# Etch rate from product pressure: limits and scaling

## 1. The balance

A chlorine plasma removes aluminium at rate $R$ over an open area $A$. The film holds $N_s$ atoms per volume, so $N_sRA$ atoms enter the gas per unit time. Take these premises:

- $R$, $A$ and the gas temperature $T$ are constant, and the gas is ideal and well mixed.
- All removed atoms leave through the pump, as molecules with $m$ atoms of the etched element each.
- The effective volumetric pumping speed is $S$.

**Predict:** which partial pressure $p$ makes outflow equal inflow?

The pump removes $pS/(k_BT)$ molecules per unit time, each carrying $m$ atoms. Hence $mpS/(k_BT)=N_sRA$, and

$$p=\frac{k_BT\,N_sRA}{mS},\qquad R=\frac{mSp}{k_BT\,N_sA}.$$

For $\mathrm{Al_2Cl_6}$, $m$ = 2. Take $R$ = 600 nm/min, $A$ = 150 cm², $S$ = 0.25 m³/s, $T$ = 400 K and an assumed film density $N_s$ = 6 × 10²² cm⁻³. The model gives $p$ = 0.0994 Pa.

## 2. What dimensions can tell

The six quantities $p,\ k_BT,\ N_s,\ R,\ A,\ S$ involve mass, length and time. Three independent groups remain, besides the pure number $m$:

$$\frac{p}{N_sk_BT},\qquad \frac{RA}{S},\qquad N_sA^{3/2}.$$

**Predict:** do dimensions alone give the law?

They give $p/(N_sk_BT)=F(RA/S,\,N_sA^{3/2},\,m)$ with $F$ unknown. The atom balance supplies $F=(RA/S)/m$, without the third group. Here $RA/S$ = 6.00 × 10⁻¹⁰.

This is a pure power law, with no crossover. Two further scales are added now: a chamber volume $V$, and a pressure $K$, the equilibrium constant of dimer dissociation.

## 3. Short and long times

Let $n$ be the density of aluminium atoms in the gas, counted in all molecules, and define the element pressure $P=k_BTn$. Both chlorides are assumed to have the same $S$. With etching started at $t=0$ in a chamber free of product,

$$V\frac{dP}{dt}=k_BTN_sRA-SP,\qquad P=P_\infty\left(1-e^{-St/V}\right),\qquad P_\infty=\frac{k_BTN_sRA}{S}.$$

**Predict:** does the initial slope depend on $S$?

Expansion for $St/V\ll1$ gives

$$P\simeq\frac{k_BTN_sRA\,t}{V}\left(1-\frac12\,\frac{St}{V}\right).$$

The leading slope is independent of $S$; the first correction contains it. For $St/V\gg1$ the relative deficit from $P_\infty$ is $e^{-St/V}$. The two leading forms meet at $t=V/S$. An assumed volume of 0.05 m³ puts this crossover at 0.200 s.

## 4. Weak and strong dissociation

Now let the product be in equilibrium, $\mathrm{Al_2Cl_6}\rightleftharpoons\mathrm{AlCl_3}+\mathrm{AlCl_3}$, at every instant. With monomer pressure $p_1$ and dimer pressure $p_2$,

$$\frac{p_1^2}{p_2}=K,\qquad P=p_1+2p_2.$$

Let $f=2p_2/P$ be the fraction of gaseous aluminium held in dimers, and $x=P/K$. Inserting $p_1=(1-f)P$ and $p_2=fP/2$ gives $2x(1-f)^2=f$. The root between 0 and 1 is

$$f=\frac{q-1}{q+1},\qquad q=\sqrt{1+8x}.$$

**Predict:** how does the dimer pressure scale with $P$ when $P\ll K$?

The two expansions are

$$p_2\simeq\frac{P^2}{K}(1-4x)\quad(x\ll1),\qquad p_2\simeq\frac P2\left(1-\frac1{\sqrt{2x}}\right)\quad(x\gg1).$$

The signal is quadratic at low $P$ and linear at high $P$. The local exponent at fixed $T$ joins these limits:

$$\frac{d\ln p_2}{d\ln P}=1+\frac1q.$$

Define the crossover by $f=1/2$. It lies at $P=K$, where $q=3$ and the exponent is $4/3$.

The dimer pressure $p_2$, in units of $K$, is plotted against $P/K$ at fixed temperature, together with the two leading forms $P^2/K$ and $P/2$. The equilibrium curve follows the quadratic form at low $P$ and approaches the linear one at high $P$. Around $P=K$ it bends gradually from one to the other and lies below both.

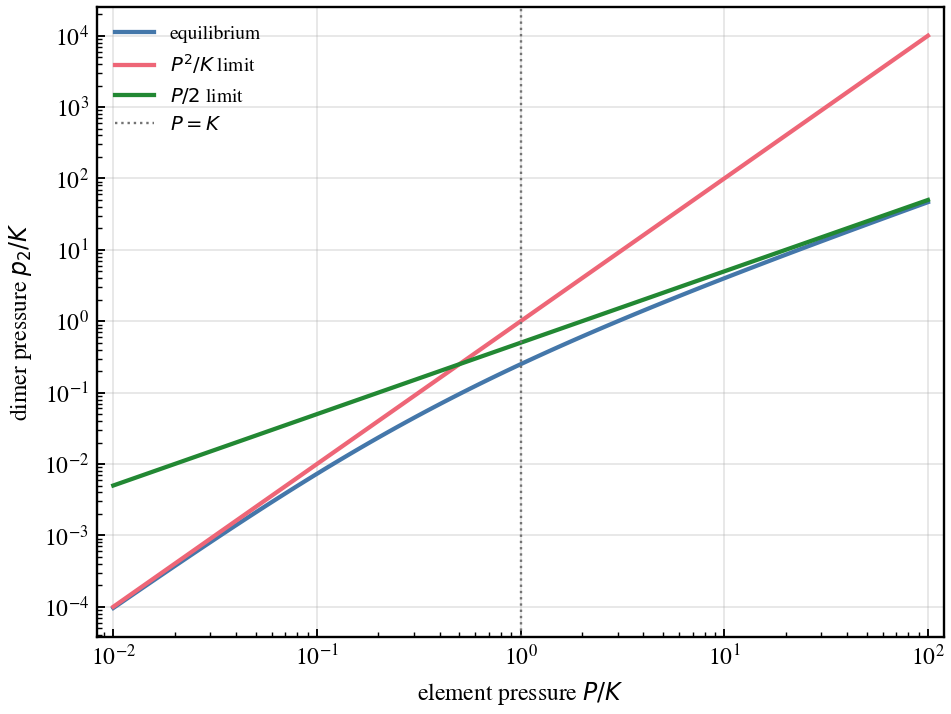

For the numbers, assume $K$ = 3 × 10⁻⁴ Pa at 400 K. Then $x$ = 663 and $f$ = 0.973, so the steady dimer pressure is 0.0967 Pa.

**Pause:** if the law of section 1 is applied to this dimer reading, is the inferred rate too high or too low?

Too low, by the factor $f$: it returns 584 nm/min. Counting the monomers restores the rate:

$$R=\frac{S\left(2p_2+\sqrt{Kp_2}\right)}{k_BTN_sA}=\frac{2Sp_2}{k_BTN_sA}\left(1+\frac12\sqrt{\frac K{p_2}}\right).$$

## 5. One parameter at a time

In the steady state $x=k_BTN_sRA/(SK)$. Each crossover follows from $x=1$ with the other parameters held at their values above.

| Parameter | Small value | Crossover | Large value |
|---|---|---|---|
| $R$ | $p_2\propto R^2$ | 0.905 nm/min | $p_2\propto R$ |
| $A$ | $p_2\propto A^2$ | 0.226 cm² | $p_2\propto A$ |
| $N_s$ | $p_2\propto N_s^2$ | 9.05 × 10¹⁹ cm⁻³ | $p_2\propto N_s$ |
| $S$ | $p_2\propto S^{-1}$ | 166 m³/s | $p_2\propto S^{-2}$ |

The corrections are those of section 4, with $x$ proportional to $R$, $A$, $N_s$ or $1/S$.

**Predict:** at a fixed time $t$, does $p_2$ diverge as $S\to0$?

No. Section 3 gives $P\to k_BTN_sRAt/V$, with relative correction $-\frac12\,St/V$. For a reading at $t$ = 10 s, this accumulation regime meets the steady one at $S=V/t$ = 0.00500 m³/s. The pumping speed thus has three regimes, with exponents $0$, $-1$ and $-2$.

Time also has three. The condition $P=K$ is reached at

$$t_K=-\frac VS\ln\left(1-\frac K{P_\infty}\right),$$

which is 0.302 ms here. The dimer signal grows as $t^2$ well before $t_K$, as $t$ between $t_K$ and $V/S$, and is constant well after $V/S$. At fixed $t$, a volume well above $St$ gives the accumulation regime, and one well below $St$ gives the steady regime.

## 6. Temperature

Temperature enters through $P\propto T$ and through $K$. Assume a constant dissociation enthalpy $H$ = 1.3 eV per dimer, with $T_0$ = 400 K and $K_0=K(T_0)$:

$$K(T)=K_0\exp\left[-\frac H{k_B}\left(\frac1T-\frac1{T_0}\right)\right],\qquad \frac{d\ln x}{d\ln T}=1-\frac H{k_BT}.$$

For $k_BT<H$, heating lowers $x$ and favours monomers.

**Predict:** with $f$ = 0.973 at 400 K, is $p_2$ still nearly proportional to $T$?

Use $p_2=fP/2$ and $d\ln f/d\ln x=1/q$. At fixed $R$, $A$ and $S$,

$$\frac{d\ln p_2}{d\ln T}=1-\frac1q\left(\frac H{k_BT}-1\right).$$

At 400 K this exponent is 0.496. The factor $H/(k_BT)-1$ = 36.7 amplifies the small correction $1/q$ = 0.0137.

The cold limit, $q\gg H/(k_BT)$, has exponent 1. In the dissociated limit, $x\ll1$, the exponent is $2-H/(k_BT)$. Between them $p_2$ has a maximum where $q=H/(k_BT)-1$, at 416 K in this model. Half the aluminium is in monomers at 486 K.

## 7. Final check

Near the end point the open area shrinks while $R$, $S$ and $T$ stay fixed, slowly compared with $V/S$. **Predict** the factor by which the dimer signal changes when $A$ halves.

- For $P\gg K$ the factor tends to $1/2$.
- For $P\ll K$ it tends to $1/4$.
- Starting from $P=K$, $x$ falls from 1 to $1/2$. Since $p_2=Kxf/2$, the factor is $(\sqrt5-1)/(\sqrt5+1)$ = 0.382.

A dimer signal read as proportional to area therefore understates the remaining area once dissociation matters: the signal falls by a larger factor than $A$.